# Jamming limit of dissociative supply on immobile metal sites

## Statement

A metal surface stores atoms X from a diatomic gas X₂, such as O₂ or H₂, in one half-cycle of atomic layer deposition. The stored atoms react with the metal precursor in the next half-cycle. Let X₂ dissociate irreversibly on adjacent pairs of empty sites, and let the X atoms be immobile. If the sites form a Bethe lattice of coordination $z$, an unlimited X₂ pulse leaves the empty fraction

$$
\varepsilon_J(z)=(z-1)^{-z/(z-2)}\quad (z>2),\qquad \varepsilon_J(2)=\lim_{z\to2}(z-1)^{-z/(z-2)}=e^{-2}.
$$

The filled fraction is $\theta_J=1-\varepsilon_J$. If the growth per cycle is limited by the stored X atoms, it equals $\theta_J$ times the growth that a completely filled layer would support.

After a pulse of finite duration $t$, with attempt rate $k$ per pair of neighbouring sites, the empty fraction is

$$
\varepsilon(t)=\left[1+(z-2)\left(1-e^{-kt}\right)\right]^{-z/(z-2)}\quad(z>2),\qquad
\varepsilon(t)=\exp\left[-2\left(1-e^{-kt}\right)\right]\quad(z=2).
$$

| $z$ | $\varepsilon_J$, closed form | $\varepsilon_J$ | $\theta_J$ |
|---|---|---|---|
| 2 | $e^{-2}$ | 0.135 | 0.865 |
| 3 | $2^{-3}$ | 0.125 | 0.875 |
| 4 | $3^{-2}$ | 0.111 | 0.889 |
| 6 | $5^{-3/2}$ | 0.0894 | 0.911 |

## Premises and conventions

1. **Lattice.** The sites form an infinite connected graph without closed loops, in which each site has $z$ neighbours, with $z\ge2$ an integer. An *edge* is a pair of neighbouring sites. For $z=2$ the graph is an infinite straight row.
2. **Start.** All sites are empty at $t=0$.
3. **Attempts.** Dissociation attempts occur on each edge as a Poisson process of constant rate $k$, independently of the other edges. An attempt succeeds if both sites are empty, and then places one X atom on each. Otherwise it changes nothing.
4. **Immobility.** During the pulse, X atoms do not hop, recombine, desorb or react.

The *empty fraction* $\varepsilon$ is the probability that a given site is empty. It is the same for every site, because all sites are equivalent. The *jamming limit* is the state reached as $t\to\infty$.

## Proof

### Step 1: the first attempt on each edge decides

At the first attempt on an edge, either both sites are empty and become filled, or at least one site is already filled. In both cases the edge has a filled site afterwards. By premise 4 that site stays filled, so every later attempt on the edge fails.

The process is therefore fixed by the first attempt times $T$ of the edges. These are independent, with probability $1-e^{-kt}$ that $T\le t$. Define the progress variable and the label of an edge by

$$
y=1-e^{-kt},\qquad x=1-e^{-kT}.
$$

The labels are independent and uniformly distributed between 0 and 1. The edges are tried in the order of increasing label, and at progress $y$ all edges with $x\le y$ have been tried. The jamming limit is $y=1$. Every edge has then been tried, so no adjacent empty pair remains.

This rule defines the state of a site even on the infinite lattice. Whether an edge succeeds depends on neighbouring edges with smaller labels, these depend on edges with still smaller labels, and so on. From a given site there are $z(z-1)^{n-1}$ outward paths of $n$ edges, and the labels along one path decrease outward with probability $1/n!$. The probability that any such decreasing path of length $n$ exists is thus at most

$$
\frac{z(z-1)^{n-1}}{n!}\to0\qquad(n\to\infty).
$$

With probability one, finitely many labels therefore determine the state of the site.

### Step 2: the branches around a site are independent

Choose a site $r$ with neighbours $i=1,\dots,z$. Let $x_i$ be the label of the edge from $r$ to $i$. Removing this edge separates from $r$ a branch that contains $i$. Let $B_i$ be the event that $i$ is empty just before progress $x_i$ when its branch evolves alone, without the edge to $r$.

**Claim.** Site $r$ is filled at progress $y$ exactly when at least one neighbour satisfies both $x_i\le y$ and $B_i$.

Before the first success on an edge at $r$, no branch has been influenced by $r$, since failed attempts change nothing. This gives both directions:

- Suppose $r$ is filled through the edge to $i$. This is the first success at $r$. Site $i$ was empty just before it, and its branch had evolved as if alone, so $B_i$ holds and $x_i\le y$.
- Suppose some neighbours satisfy both conditions, and let $i$ be the one with the smallest label. By the first direction, $r$ cannot have been filled before $x_i$. Hence $r$ is empty just before $x_i$, and so is $i$. The attempt succeeds and fills $r$.

The conditions for different neighbours involve disjoint sets of labels, because the graph has no loops. They are therefore independent. Let $\varphi(y)$ be the probability that a given neighbour does *not* satisfy both conditions. Then

$$
\varepsilon(y)=\varphi(y)^z. \tag{1}
$$

### Step 3: a closed equation for one branch

Within its own branch, neighbour $i$ has $z-1$ edges, since the edge to $r$ is omitted. The part of the lattice beyond each of these edges has the same structure as the branch beyond $r$. The argument of Step 2 applies again, and $i$ is empty at progress $x$ in its branch with probability $\varphi(x)^{z-1}$.

The label $x_i$ is uniform and independent of that branch. Averaging over it gives

$$
\varphi(y)=1-\int_0^y\varphi(x)^{z-1}\,dx. \tag{2}
$$

Differentiation yields

$$
\frac{d\varphi}{dy}=-\varphi^{z-1},\qquad \varphi(0)=1. \tag{3}
$$

### Step 4: solution

For $z>2$, equation (3) gives

$$
\frac{d}{dy}\,\varphi^{-(z-2)}=-(z-2)\,\varphi^{-(z-1)}\frac{d\varphi}{dy}=z-2 .
$$

Integration from $y=0$, where $\varphi=1$, leads to

$$
\varphi(y)=\left[1+(z-2)y\right]^{-1/(z-2)}. \tag{4}
$$

For $z=2$, equation (3) is $d\varphi/dy=-\varphi$, so $\varphi=e^{-y}$.

Inserting these results in (1), with $y=1-e^{-kt}$, gives the two stated formulas for $\varepsilon(t)$. Setting $y=1$ gives $\varepsilon_J=(z-1)^{-z/(z-2)}$ for $z>2$ and $\varepsilon_J=e^{-2}$ for $z=2$.

The two cases join continuously if $z$ is treated as a real variable. Since $\ln(z-1)/(z-2)\to1$ as $z\to2$,

$$
\ln\varepsilon_J=-z\,\frac{\ln(z-1)}{z-2}\to-2 .
$$

This completes the proof of the jamming limit. $\blacksquare$

## Consequences

### Uptake during the pulse

Two neighbouring sites are both empty at progress $y$ if their common edge is still untried and each site is empty within its own branch. The first condition has probability $1-y$. The two branches are independent, and each contributes $\varphi^{z-1}$. The fraction of empty pairs is therefore

$$
p_2=(1-y)\,\varphi^{2z-2}. \tag{5}
$$

The dissociation rate per unit area is proportional to $p_2$, so $p_2$ is also the sticking probability divided by its initial value. The site balance confirms this result. Each site belongs to $z$ edges, which requires $d\varepsilon/dt=-zk\,p_2$. From (1), (3) and $dy/dt=k(1-y)$,

$$
\frac{d\varepsilon}{dt}=z\varphi^{z-1}\left(-\varphi^{z-1}\right)k(1-y)=-zk\,p_2 .
$$

### Dependence on coordination

Put $w=z-1$. Then $-\ln\varepsilon_J=\dfrac{w+1}{w-1}\ln w$, and

$$
\frac{d(-\ln\varepsilon_J)}{dw}=\frac{w-1/w-2\ln w}{(w-1)^2}.
$$

The numerator vanishes at $w=1$ and has the derivative $(1-1/w)^2$, which is positive for $w>1$. Hence $\varepsilon_J$ decreases as $z$ increases. Among the Bethe lattices with $z\ge2$, the row has the largest empty fraction at jamming.

The empty fraction levels off above zero for every coordination shown. The curves give $\varepsilon(t)$ on a logarithmic scale against the scaled pulse duration $kt$ for $z=2$, 3, 4 and 6, starting from an empty lattice. A larger $z$ gives a faster initial fall and a lower plateau.

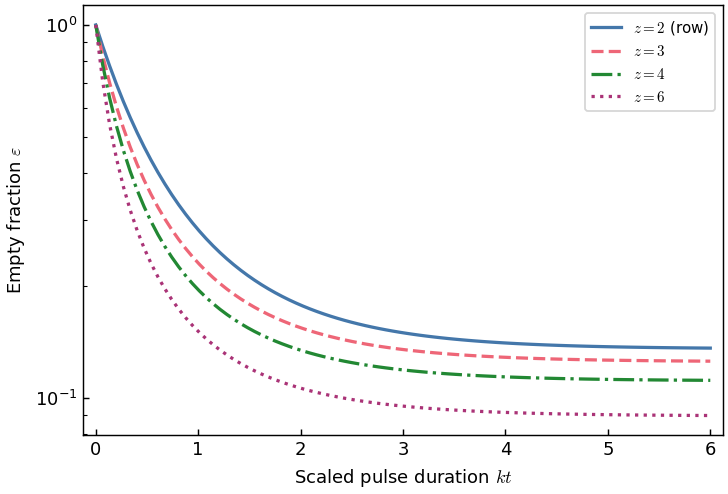

### Rows of finite length

For $z=2$ the infinite row can be replaced by a row of $n$ sites with two ends. Let $M_n$ be the mean number of empty sites at jamming, with $M_0=0$ and $M_1=1$.

For $n\ge2$ the first attempt falls on each of the $n-1$ edges with equal probability. It leaves two separate rows of $j$ and $n-2-j$ sites, whose edges are again tried in random order. Therefore

$$
(n-1)M_n=\sum_{j=0}^{n-2}\left(M_j+M_{n-2-j}\right)=2\sum_{j=0}^{n-2}M_j .
$$

Subtracting this equation from the one for $n+1$ gives, for $n\ge1$,

$$
nM_{n+1}-(n-1)M_n=2M_{n-1}.
$$

Let $D_n=M_{n+1}-M_n$. The last equation then reads $nD_n=-M_n+2M_{n-1}$. Subtracting it from its successor gives $(n+1)D_{n+1}-nD_n=-D_n+2D_{n-1}$, or

$$
D_{n+1}-D_n=-\frac{2}{n+1}\left(D_n-D_{n-1}\right).
$$

Since $M_2=0$, the starting values are $D_0=1$ and $D_1=-1$. Hence $D_n-D_{n-1}=(-2)^n/n!$, and summing twice yields

$$
D_n=\sum_{m=0}^{n}\frac{(-2)^m}{m!},\qquad
M_n=\sum_{m=0}^{n-1}(n-m)\frac{(-2)^m}{m!}. \tag{6}
$$

Extending the second sum to infinity gives $(n+2)e^{-2}$. The added terms tend to zero as $n\to\infty$, because they are bounded by the tail of the convergent series $\sum m\,2^m/m!$. Thus $M_n-(n+2)e^{-2}\to0$. The empty fraction $M_n/n$ tends to $e^{-2}$, in agreement with the Bethe-lattice result, and the two ends together add $2e^{-2}$ empty sites to a long row.

### Growth per cycle

Let $N_s$ be the number of sites per unit area, and let the deposition of one metal atom consume $\nu$ stored X atoms. Four further premises define growth limited by the supply of X:

- the precursor is supplied in excess;
- it consumes all stored X atoms;
- no other source of X contributes;
- each cycle restores the same empty lattice.

The number of metal atoms deposited per unit area and cycle is then

$$
G=\frac{\theta N_s}{\nu},\qquad \frac{G}{G_{\text{full}}}=\theta=1-\varepsilon,\qquad G_{\text{full}}=\frac{N_s}{\nu}. \tag{7}
$$

Growth is proportional to the filled fraction, and its relative deficit is the empty fraction. A longer pulse cannot reduce this deficit below $\varepsilon_J$.

## Numerical illustration: H₂ on model Pd rows

Consider a model surface made of long parallel Pd rows. H₂ dissociates on neighbouring sites of the same row, and the H atoms are immobile, so $z=2$. The gas and the surface are at 100 K, the H₂ pressure is 10⁻⁴ Pa, and the pulse lasts 3 s. The molecular mass is 2.016 amu.

The assumed parameters are a site density $N_s$ of 10¹⁵ cm⁻², a dissociation probability $s_0$ of 0.5 for a molecule that strikes an empty pair, and $\nu=$ 2 H atoms consumed per deposited metal atom. The results below belong to this model.

**Attempt rate.** For an ideal gas in equilibrium, the Hertz–Knudsen law gives the impingement flux

$$
J=\frac{p}{\sqrt{2\pi m k_BT}} ,
$$

which is 1.86 × 10¹⁵ cm⁻² s⁻¹. A row has one edge per site, so the number of edges per unit area is $N_s$. With the impacts shared equally among the edges, $k=s_0J/N_s$, which is 0.928 s⁻¹.

**Coverage after the pulse.** The progress variable $y=1-e^{-kt}$ reaches 0.938. The filled fraction $\theta=1-e^{-2y}$ is 0.847, compared with the jamming limit $\theta_J=1-e^{-2}$ of 0.865. By (5), the sticking probability has fallen to $(1-y)e^{-2y}$ of its initial value, which is 0.00947.

**Pulse length.** To reach a fraction $f$ of the jamming coverage, set $1-e^{-2y}=f\theta_J$. This gives

$$
y_f=-\tfrac12\ln\left(1-f\theta_J\right),\qquad t_f=-\frac{\ln(1-y_f)}{k}.
$$

For $f=$ 0.99, the required pulse is 3.75 s, which is longer than the pulse considered here.

**Growth.** Equation (7) gives the following values. The last line uses (6) for rows of 20 sites in place of long rows, at the same site density.

| Condition | Filled fraction | Metal atoms per cycle (cm⁻²) |
|---|---|---|
| All sites filled | 1 | 5.00 × 10¹⁴ |
| Long rows, after the pulse | 0.847 | 4.23 × 10¹⁴ |
| Long rows, jammed | 0.865 | 4.32 × 10¹⁴ |
| Rows of 20 sites, jammed | 0.851 | 4.26 × 10¹⁴ |

On long rows, immobile H atoms thus limit the growth per cycle to 86.5 % of the value for a filled layer, however long the H₂ pulse lasts.